\section{Limits and scaling of self-compensation by triply charged gallium vacancies}

\subsection{Model and mass action}

A nitrogen atom added to GaN from the vapour creates one new cation site. If that site stays empty and takes up three electrons, the reaction is
\begin{equation}
\tfrac12\,\mathrm{N_2(g)}+3e^-\rightleftharpoons \mathrm{N_N}+V_{\mathrm{Ga}}^{3-}.
\end{equation}
The effective nitrogen fugacity $f$ is defined by the nitrogen chemical potential at the crystal, $\mu_{\mathrm N}=\tfrac12[\mu^\circ_{\mathrm{N_2}}+k_BT\ln a]$, with $a=f/p^\circ$ and $p^\circ$ the standard pressure to which $\mu^\circ_{\mathrm{N_2}}$ refers.

The premises are: the reaction is in equilibrium; vacancies are dilute and all triply charged; electrons are nondegenerate; each of the $N_D$ silicon donors per volume is singly ionised; holes and other charged defects are left out of the charge balance. Let $G_c$ be the free energy of forming one vacancy, without its configurational entropy, at $a=1$ and with the Fermi level $E_F$ at the conduction-band edge $E_c$. For $N_s$ cation sites per volume,
\begin{equation}
[V_{\mathrm{Ga}}^{3-}]=N_s\exp\!\left[-\frac{G_c-\frac12k_BT\ln a-3(E_F-E_c)}{k_BT}\right].
\end{equation}
Inserting $n=N_c\,e^{(E_F-E_c)/k_BT}$ gives
\begin{equation}
[V_{\mathrm{Ga}}^{3-}]=K n^3,\qquad K=C a^{1/2},\qquad C=\frac{N_s}{N_c^3}\,e^{-G_c/k_BT},
\end{equation}
where $N_c=2(2\pi m_ck_BT/h^2)^{3/2}$ and $m_c$ is the density-of-states mass. Each vacancy carries three negative charges, so neutrality reads
\begin{equation}
n+3Kn^3=N_D .
\end{equation}

\subsection{Dimensional analysis}

The densities $n$ and $N_D$ have dimension length$^{-3}$, and $K$ has dimension length$^{6}$. Three quantities with one independent dimension form two groups:
\begin{equation}
y=\frac{n}{N_D},\qquad \lambda=3KN_D^2=3Ca^{1/2}N_D^2,\qquad y+\lambda y^3=1 .
\end{equation}
Donor density, fugacity and temperature therefore act on $y$ through $\lambda$ alone. Equivalently, $K$ sets a density scale $n_*$ through $3Kn_*^2=1$. With $u=n/n_*$ and $x=N_D/n_*=\lambda^{1/2}$,
\begin{equation}
u+u^3=x,\qquad u=\frac{2}{\sqrt3}\sinh\!\left[\frac13\,\mathrm{arsinh}\!\left(\frac{3\sqrt3}{2}\,x\right)\right].
\end{equation}
The closed form follows from $4\sinh^3\theta+3\sinh\theta=\sinh3\theta$ with $u=(2/\sqrt3)\sinh\theta$. The left side $u+u^3$ increases with $u$, so this real root is unique.

\subsection{Weak and strong compensation}

For $\lambda\ll1$, iteration of $y=1-\lambda y^3$ from $y=1$ gives
\begin{equation}
n=N_D\left(1-\lambda+3\lambda^2+\dots\right),\qquad
[V_{\mathrm{Ga}}^{3-}]=KN_D^3\left(1-3\lambda+\dots\right).
\end{equation}

For $\lambda\gg1$, set $\varepsilon=\lambda^{-1/3}$ and $y=\varepsilon w$. The balance becomes $w^3+\varepsilon w=1$. Matching powers of $\varepsilon$ gives
\begin{equation}
w=1-\frac{\varepsilon}{3}+\frac{\varepsilon^3}{3^4}+\dots ,
\end{equation}
in which the quadratic term vanishes. Hence
\begin{equation}
n=n_s\left(1-\frac{\lambda^{-1/3}}{3}+\dots\right),\qquad
n_s=3^{-1/3}\left(\frac{N_D}{C}\right)^{1/3}a^{-1/6},
\end{equation}
\begin{equation}
[V_{\mathrm{Ga}}^{3-}]=\frac{N_D}{3}\left(1-\lambda^{-1/3}+\frac{\lambda^{-2/3}}{3}+\dots\right).
\end{equation}
The leading terms are the strong self-compensation law: vacancies balance the donor charge, and $n$ varies as $N_D^{1/3}a^{-1/6}$. Since both terms on the left of the neutrality condition are positive, $n<N_D$ and $n<n_s$; each limiting law is an upper bound.

\subsection{Regimes of each parameter}

Logarithmic differentiation of the neutrality condition gives the local exponents
\begin{equation}
\frac{\partial\ln n}{\partial\ln N_D}=\frac{1+u^2}{1+3u^2},\qquad
\frac{\partial\ln n}{\partial\ln K}=-b,\qquad b=\frac{u^2}{1+3u^2}.
\end{equation}

\paragraph{Donor density.} The exponent falls from $1$ at small $N_D$ to $1/3$ at large $N_D$. The leading corrections are
\begin{equation}
n\simeq N_D-3KN_D^3,\qquad
n\simeq n_*^{2/3}N_D^{1/3}-\frac{n_*^{4/3}}{3N_D^{1/3}} .
\end{equation}

\paragraph{Fugacity.} Because $K\propto a^{1/2}$, $\partial\ln n/\partial\ln a=-b/2$, which runs from $0$ at small $a$ to $-1/6$ at large $a$. The relative corrections to the limiting laws are $-3Ca^{1/2}N_D^2$ and $-\frac13(3Ca^{1/2}N_D^2)^{-1/3}$. The constant $C$ has the same two regimes, with exponents $0$ and $-1/3$.

\paragraph{Temperature.} Let $G_c$, $m_c$ and $N_s$ be independent of $T$, and hold $a$ and $N_D$ fixed. Then $K\propto T^{-9/2}e^{-G_c/k_BT}$ and
\begin{equation}
\frac{\partial\ln n}{\partial\ln T}=-b\left(\frac{G_c}{k_BT}-\frac92\right).
\end{equation}
For $G_c>0$, $K$ is largest at $T_m=2G_c/(9k_B)$ and tends to zero towards both low and high temperature. Towards high temperature $n$ returns to $N_D$. Towards low temperature $N_c\propto T^{3/2}$ tends to zero, so at fixed $N_D$ the formula holds down to temperatures at which $n\ll N_c$ still applies. Within this nondegenerate range, heating below $T_m$ strengthens compensation.

\subsection{Crossovers}

The limiting laws $n=N_D$ and $n=n_s$ intersect at $\lambda=1$, that is, at
\begin{equation}
N_D=n_*=(3Ca^{1/2})^{-1/2},\qquad\text{or}\qquad a_\times=(3CN_D^2)^{-2}.
\end{equation}
Electrons and vacancies carry equal negative charge at a different point: $u=u^3$ gives $u=1$, $x=2$ and $\lambda=4$. There $N_D=2n_*$; at fixed $N_D$, where $a\propto\lambda^2$, the required fugacity is $a=4^2a_\times$.

The plot below shows the electron density and the vacancy charge against donor density, all in units of $n_*$, at fixed $K$, together with the two limiting laws for $n$. The electron density stays below both laws and, where they cross, is 0.682 of their common value. The vacancy charge overtakes the electrons only at twice that donor density.

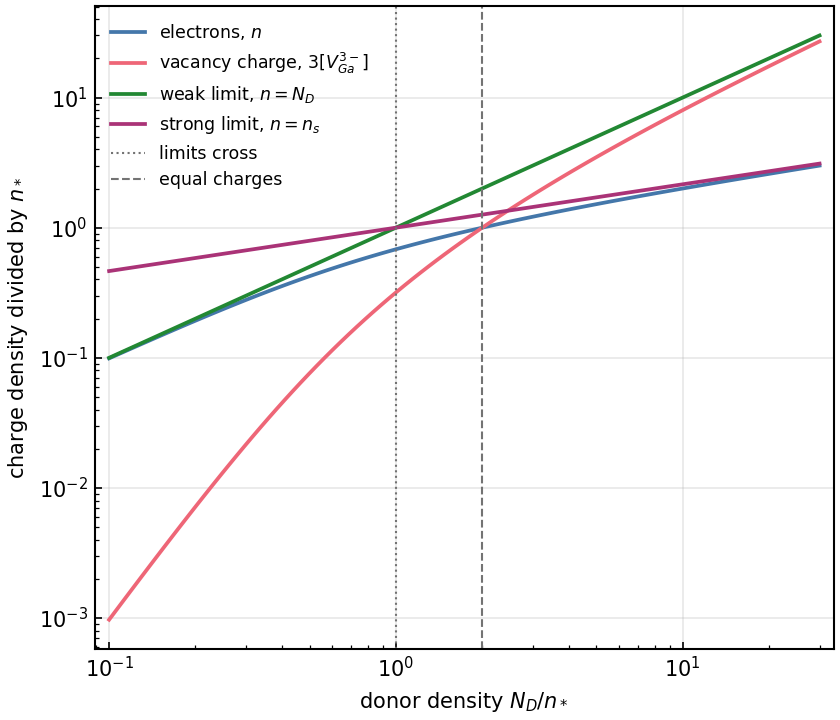

The width of the transition follows from a chosen ratio $r<1$ between $n$ and a limiting law. Setting $y=r$, and then $w=r$, yields
\begin{equation}
\lambda_{\mathrm{weak}}=\frac{1-r}{r^3},\qquad
\lambda_{\mathrm{strong}}=\frac{r^3}{(1-r^3)^3}.
\end{equation}
For $r=$ 0.95 these are 0.0583 and 296. Between the two windows $N_D$ changes by a factor of 71.2 at fixed $a$, or $a$ by a factor of 2.57 × 10⁷ at fixed $N_D$.

\subsection{The edge of nondegeneracy}

For a parabolic band, $n/N_c=F_{1/2}(\eta)$, with $\eta=(E_F-E_c)/k_BT$ and $F_{1/2}$ normalised by $1/\Gamma(3/2)$. Its expansion $F_{1/2}=e^\eta-2^{-3/2}e^{2\eta}+\dots$ inverts to $e^\eta=\nu+2^{-3/2}\nu^2+\dots$, where $\nu=n/N_c$. The vacancy density contains $e^{3\eta}$, so $K$ is multiplied by $1+3\nu/2^{3/2}$ to first order. The electron density changes by
\begin{equation}
\frac{\delta n}{n}=-\frac{3b\,\nu}{2^{3/2}} .
\end{equation}
Thus $N_c$ enters as a second density scale, and the nondegenerate result requires $\nu\ll1$.

\subsection{Numbers for a model of Si-doped GaN}

Take $T=$ 1300 K and an effective fugacity $a=$ 10⁴. The model has an assumed mass $m_c=$ 0.2 $m_e$, an assumed site density $N_s=$ 4 × 10²² cm$^{-3}$ and an assumed formation free energy $G_c=$ 0.8 eV, independent of temperature. The results below belong to this model. They are $N_c=$ 2.02 × 10¹⁹ cm$^{-3}$, $C=$ 3.82 × 10⁻³⁹ cm$^6$ and $n_*=$ 9.35 × 10¹⁷ cm$^{-3}$.

\begin{center}
\begin{tabular}{ccccc}
$N_D$ (cm$^{-3}$) & $\lambda$ & $n$ (cm$^{-3}$) & $n_s$ (cm$^{-3}$) & $3[V_{\mathrm{Ga}}^{3-}]/N_D$\\ \hline
10¹⁷ & 0.0114 & 9.89 × 10¹⁶ & 4.44 × 10¹⁷ & 0.0111\\
10¹⁸ & 1.14 & 6.64 × 10¹⁷ & 9.56 × 10¹⁷ & 0.336\\
10¹⁹ & 114 & 1.92 × 10¹⁸ & 2.06 × 10¹⁸ & 0.808
\end{tabular}
\end{center}

With the ratio $r$ chosen above, the first row lies in the weak window, while the other two lie in the transition. For the last row, the corrected strong law $n_s(1-\lambda^{-1/3}/3)$ gives 1.92 × 10¹⁸ cm$^{-3}$. For the middle row, the limiting laws cross at $a_\times=$ 7630, and the charges are equal at $a=$ 1.22 × 10⁵.

At the highest doping, $\nu=$ 0.0947 and the first-order degeneracy correction lowers $n$ by 3.1\,\%. The local temperature exponent, from the nondegenerate formula, is −0.816. The model has $T_m=$ 2060 K. For cooling of the last row at fixed $a$ and $N_D$, with equilibrium maintained, Fermi--Dirac statistics replace the nondegenerate premise. The balance is then
\begin{equation}
N_cF_{1/2}(\eta)+3N_sa^{1/2}e^{3\eta-G_c/k_BT}=N_D .
\end{equation}
The electron share $n/N_D=$ 0.682, which the nondegenerate balance has at $\lambda=1$, is reached at 542 K, where $\nu=$ 1.25.